Response of the mean-square displacement of Li in a model of LiH

QUESTION

A Li nucleus of mass M moves in a static well, independently of the other nuclei, in thermal equilibrium at temperature T. The well is a sum of three equal terms, one for each Cartesian component of the displacement. The total mean-square displacement is therefore 3⟨x²⟩, and it suffices to treat one component:

H = p²/(2M) + V(x),  V(x) = Kx²/2 + gx⁴/4,  K > 0, g ≥ 0.  (1)

The stiffness is fixed by an assumed rule: K is the mean of the force constants μω² of the three zone-centre optic modes of LiH,

K = μ(2ω_T² + ω_L²)/3.

Here ω_T and ω_L are 2πc times the transverse and longitudinal wavenumbers, 592.41 cm⁻¹ and 1120.11 cm⁻¹ (compiled values, arXiv:2311.05107), and μ is the reduced mass of ⁷Li (7.016 amu) and H (1.008 amu). The quartic coefficient is an assumed parameter, g = 2 eV/Å⁴. Both K and g are taken to be independent of temperature and isotope. All results below belong to this model.

The reference state is ⁷Li at T = 300 K.

1. Derive the averages ⟨A(x)⟩ and ⟨p²⟩ in the pure-quantum self-consistent harmonic approximation.

2. Obtain from them rules for the response of ⟨x²⟩ and of the kinetic energy per component, E_k = ⟨p²⟩/(2M).

3. Predict by reasoning the sign and size of the change in both quantities when
(a) the temperature is raised to 360 K;
(b) the temperature is lowered to 30 K;
(c) ⁷Li is replaced by ⁶Li (6.015 amu) at 300 K;
(d) the same replacement is made at 30 K;
(e) K is multiplied by 1.1;
(f) g is doubled.

4. Calculate the six changes from the formulas of part 1 and compare.

SOLUTION

Conventions: k is Boltzmann's constant, β = 1/(kT), and ⟨…⟩ is a thermal average. Changes are relative to the reference state, except in (d), where they are relative to ⁷Li at 30 K.

1. Static averages

The partition function Z is the integral of exp(−S/ħ) over closed paths x(τ), with S = ∫[Mẋ²/2 + V(x)]dτ and 0 ≤ τ ≤ βħ. Write each path as its time average, the centroid x₀, plus fluctuations:

x(τ) = x₀ + Σ [x_n exp(iω_nτ) + complex conjugate],  ω_n = 2πn/(βħ),  n = 1, 2, …

For each x₀ choose a trial action S₀ in which V is replaced by κ(x − x₀)²/2, with κ = MΩ² and Ω a function of x₀. Then S₀/ħ = βM Σ(ω_n² + Ω²)|x_n|². The modes are independent Gaussian variables, so x(τ) − x₀ is Gaussian with variance

a² = (2kT/M) Σ 1/(ω_n² + Ω²) = [ħ/(2MΩ)](coth f − 1/f),  f = βħΩ/2.  (2)

Since the centroid is held fixed, the classical variance kT/κ is absent from (2): a² is the pure-quantum part of the fluctuation. The trial average of a function A at fixed centroid is its Gaussian smearing,

A_a(x₀) = (2πa²)^(−1/2) ∫ A(x) exp[−(x − x₀)²/(2a²)] dx.

Relative to a free particle, the integral over the modes gives the factor Π ω_n²/(ω_n² + Ω²) = f/sinh f. Jensen's inequality, applied at each x₀ to the trial average of exp[−(S − S₀)/ħ], then gives Z ≥ Z₁, where

Z₁ = [MkT/(2πħ²)]^(1/2) ∫ exp[−βW₁(x₀)] dx₀,

W₁ = kT ln(sinh f/f) + V_a(x₀) − κa²/2.  (3)

The derivative of the first term of W₁ with respect to κ is a²/2. Hence

∂W₁/∂κ = (∂V_a/∂a² − κ/2) ∂a²/∂κ.

Gaussian smearing obeys ∂V_a/∂a² = V_a″/2, where primes on V_a denote derivatives with respect to x₀ at fixed a. The best bound is therefore reached at

κ = MΩ² = V_a″(x₀).  (4)

The free energy F = −kT ln Z generates averages. Adding εA(x) to V gives ⟨A⟩ = ∂F/∂ε at ε = 0, and varying the mass gives E_k = −M ∂F/∂M. The approximation consists in using F₁ = −kT ln Z₁ in these two relations. Because W₁ is stationary in κ, both derivatives may be taken at fixed κ.

The first derivative is ∂W₁/∂ε = A_a(x₀). Let ⟨…⟩_c denote the classical average over centroids with the normalised density P(x₀) ∝ exp[−βW₁(x₀)]. Then

⟨A(x)⟩ = ⟨A_a(x₀)⟩_c.  (5)

Taking for A a delta function gives the position density,

ρ(x) = ∫ P(x₀) [2πa²(x₀)]^(−1/2) exp[−(x − x₀)²/(2a²(x₀))] dx₀.

This is the centroid density convolved with a Gaussian whose variance depends on the centroid. Taking A = x² gives

⟨x²⟩ = ⟨x₀²⟩_c + ⟨a²⟩_c.  (6)

In the mass derivative, the prefactor of Z₁ contributes kT/2. The mass dependence of a² drops out of W₁ by (4). At fixed κ, f is proportional to M^(−1/2), so the logarithm in (3) contributes (kT/2)(f coth f − 1) = κa²/2. Thus

⟨p²⟩ = MkT + ⟨M²Ω²a²⟩_c,  E_k = kT/2 + ⟨κa²⟩_c/2.  (7)

For the well (1) the smeared potential is

V_a = K(x₀² + a²)/2 + g(x₀⁴ + 6x₀²a² + 3a⁴)/4,

and (4) and (3) become

κ = K + 3g(x₀² + a²),  W₁ = kT ln(sinh f/f) + V(x₀) − 3ga⁴/4.  (8)

By the sum in (2), a² is positive and decreases as κ grows. The first equation in (8) therefore has one positive root for every x₀.

2. Response rules

Begin with g = 0. Then Ω = ω = √(K/M) for all x₀. The term of V linear in x − x₀ integrates to zero along a path, so S − S₀ is a constant at fixed centroid, and (5) and (7) hold without approximation. The centroid density is Gaussian with variance kT/K, and ρ is Gaussian with variance

s = kT/K + a² = [ħ/(2Mω)] coth f,  E_k = Ks/2 = (ħω/4) coth f,  (9)

where now f = ħω/(2kT). Define

η = −d ln(coth f)/d ln f = 2f/sinh 2f.

This number lies between 0 and 1. It tends to 1 in the classical limit f → 0 and to 0 as T → 0. Since f is proportional to K^(1/2) M^(−1/2)/T, logarithmic differentiation of (9) gives

d ln s = η d ln T − ½(1 − η) d ln M − ½(1 + η) d ln K,  (10)

d ln E_k = η d ln T − ½(1 − η) d ln M + ½(1 − η) d ln K.  (11)

Next include g to first order. At g = 0 the density is Gaussian, so ∂F₁/∂g = ⟨x⁴⟩/4 = 3s²/4, and F₁ gains the term 3gs²/4. Apply ⟨x²⟩ = 2∂F₁/∂K and E_k = −M ∂F₁/∂M to this term, using (10):

Δ⟨x²⟩/s = −½(1 + η)λ,  ΔE_k/E_k = +½(1 − η)λ,  λ = 3gs/K.  (12)

Comparison with (10) and (11) shows that, to first order, the quartic term acts like a fractional increase λ of the stiffness.

For the reference state the inputs give K = 2.11 eV/Å² and ħω = 35.5 meV. It follows that f = 0.686, η = 0.743, s = 0.0141 Å² and λ = 0.0400.

3. Predictions by reasoning

In (a), (c), (d) and (e) we integrate (10) and (11) with η held at its initial value, which turns them into power laws.

(a) Heating. In (9) the centroid part kT/K grows in proportion to T. The quantum part shrinks, because coth f − 1/f is an increasing function of f. The net exponent η is positive but below 1, so both quantities rise more slowly than T. The factor is (T′/T)^η, with T′ the new temperature. Prediction: +14.5 % for both.

(b) Cooling. The centroid part falls in proportion to T, and a classical particle would change its mean-square displacement by -90 %. The quantum part, however, grows towards the zero-point value ħ/(2Mω) = 0.00839 Å². Over this interval η falls to 3.0 × 10⁻⁵, so we use (9) itself instead of a power law. The factor is tanh f/tanh f′, with f′ = 6.86 at the lower temperature. Prediction: -40.4 % for both.

(c) Lighter isotope at 300 K. The centroid part kT/K does not contain the mass, so the response comes from a². Setting Ω = 0 in the sum (2) gives the upper bound ħ²/(12MkT), and here a² is 97 % of that bound. It is thus nearly proportional to 1/M, but it makes up no more than 13.2 % of s. Both quantities should rise by a small amount. The factor is (M/M′)^((1 − η)/2), with M′ the mass of ⁶Li and an exponent of 0.128. Prediction: +2.0 % for both.

(d) Lighter isotope at 30 K. The quantum part now makes up 85.4 % of s. With η close to zero the exponent is close to 1/2, that of zero-point motion. The sign is the same as in (c) and the effect is larger. Prediction: +8.0 % for both.

(e) Stiffer well. Both kT/K and a² decrease, so ⟨x²⟩ falls, with exponent −(1 + η)/2 = −0.872. In the kinetic energy (7) the term kT/2 is unchanged, while κa² grows. Hence E_k rises, with the smaller exponent (1 − η)/2. Prediction: -8.0 % for ⟨x²⟩ and +1.23 % for E_k.

(f) Doubled anharmonicity. To first order, the added quartic term produces the shifts (12) once more. The signs are those of (e), with λ as the fractional stiffening. Prediction: -3.5 % for ⟨x²⟩ and +0.51 % for E_k.

4. Calculation and comparison

Solve (2) and (8) numerically for κ at x₀ = 0, and expand this root to first order in x₀². With this κ, (2) and (8) give a² and W₁ at each x₀. Then evaluate the centroid averages in (6) and (7) by quadrature. The results are:

State | ⟨x₀²⟩_c (Å²) | ⟨a²⟩_c (Å²) | ⟨x²⟩ (Å²) | E_k (meV)
reference | 0.01178 | 0.00186 | 0.01364 | 14.97
(a) | 0.01407 | 0.00157 | 0.01563 | 17.24
(b) | 0.00119 | 0.00710 | 0.00830 | 8.98
(c) | 0.01177 | 0.00216 | 0.01393 | 15.30
(d) | 0.00119 | 0.00776 | 0.00895 | 9.70
(e) | 0.01077 | 0.00186 | 0.01263 | 15.15
(f) | 0.01140 | 0.00186 | 0.01326 | 15.04

The total mean-square displacement in the reference state is 3⟨x²⟩ = 0.0409 Å². Its relative changes are those of ⟨x²⟩. In per cent:

Change | ⟨x²⟩ predicted | ⟨x²⟩ calculated | E_k predicted | E_k calculated
(a) heating | +14.5 | +14.6 | +14.5 | +15.2
(b) cooling | -40.4 | -39.2 | -40.4 | -40.0
(c) ⁶Li, warm | +2.0 | +2.1 | +2.0 | +2.2
(d) ⁶Li, cold | +8.0 | +7.9 | +8.0 | +8.1
(e) larger K | -8.0 | -7.4 | +1.23 | +1.23
(f) doubled g | -3.5 | -2.8 | +0.51 | +0.46

Every predicted sign is confirmed. In (a) to (e) each calculated change differs from its prediction by less than one sixth of the prediction.

In (f) the calculated change of ⟨x²⟩ is 0.81 times the first-order prediction, because the response to g is not linear. The step from zero to g lowers ⟨x²⟩ by 3.2 %, and the equal step from g to 2g lowers it by the smaller amount of 2.8 %.

The calculation also contains an effect that the harmonic rules lack. Since W₁ is stationary in κ, its slope is

dW₁/dx₀ = V_a′ = x₀(K + gx₀² + 3ga²).

A lighter isotope has a larger a², so for g > 0 its centroid moves in a steeper well. In (c) the centroid part accordingly changes by −0.079 %, while the quantum part changes by +16.0 %. The centroid density of ⁶Li has the smaller variance, although its position density has the larger one.

In the classical limit ħ → 0, (2) and (3) give a² → 0 and W₁ → V. Then ⟨x²⟩ is independent of M, and E_k = kT/2 is independent of M, K and g. The isotope effects in (c) and (d), and the changes of kinetic energy in (e) and (f), are therefore quantum effects carried by a². The isotope effect on ⟨x²⟩ is 3.7 times as large at 30 K, where the quantum part exceeds the centroid part, as at 300 K, where the centroid part is the larger.

The mean-square displacement per component of ⁷Li is plotted against temperature, with the curves showing the harmonic result (9) and its two parts for K = 2.11 eV/Å². On cooling, the centroid part kT/K falls in proportion to T while the quantum part a² grows and overtakes it, so their sum levels off at the zero-point value of 0.00839 Å². The points are the values calculated with g = 2 eV/Å⁴ at 30, 300 and 360 K, which lie slightly below the harmonic total because the quartic term stiffens the well.

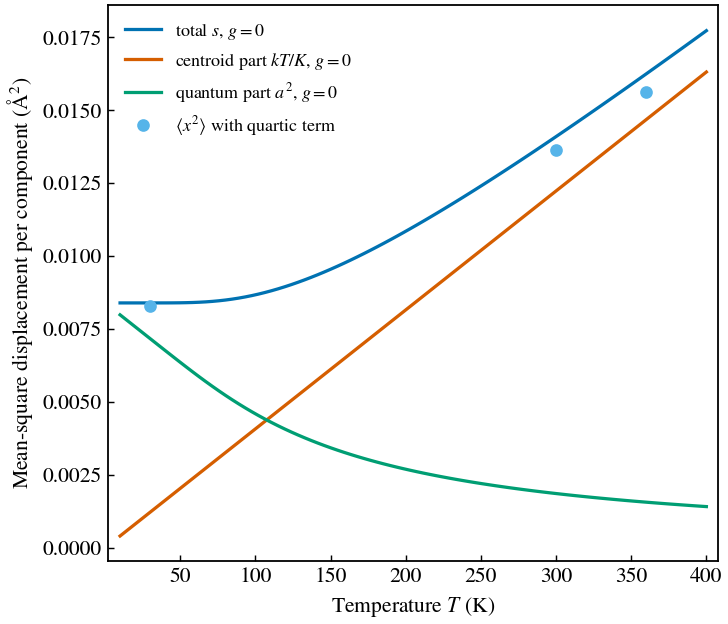

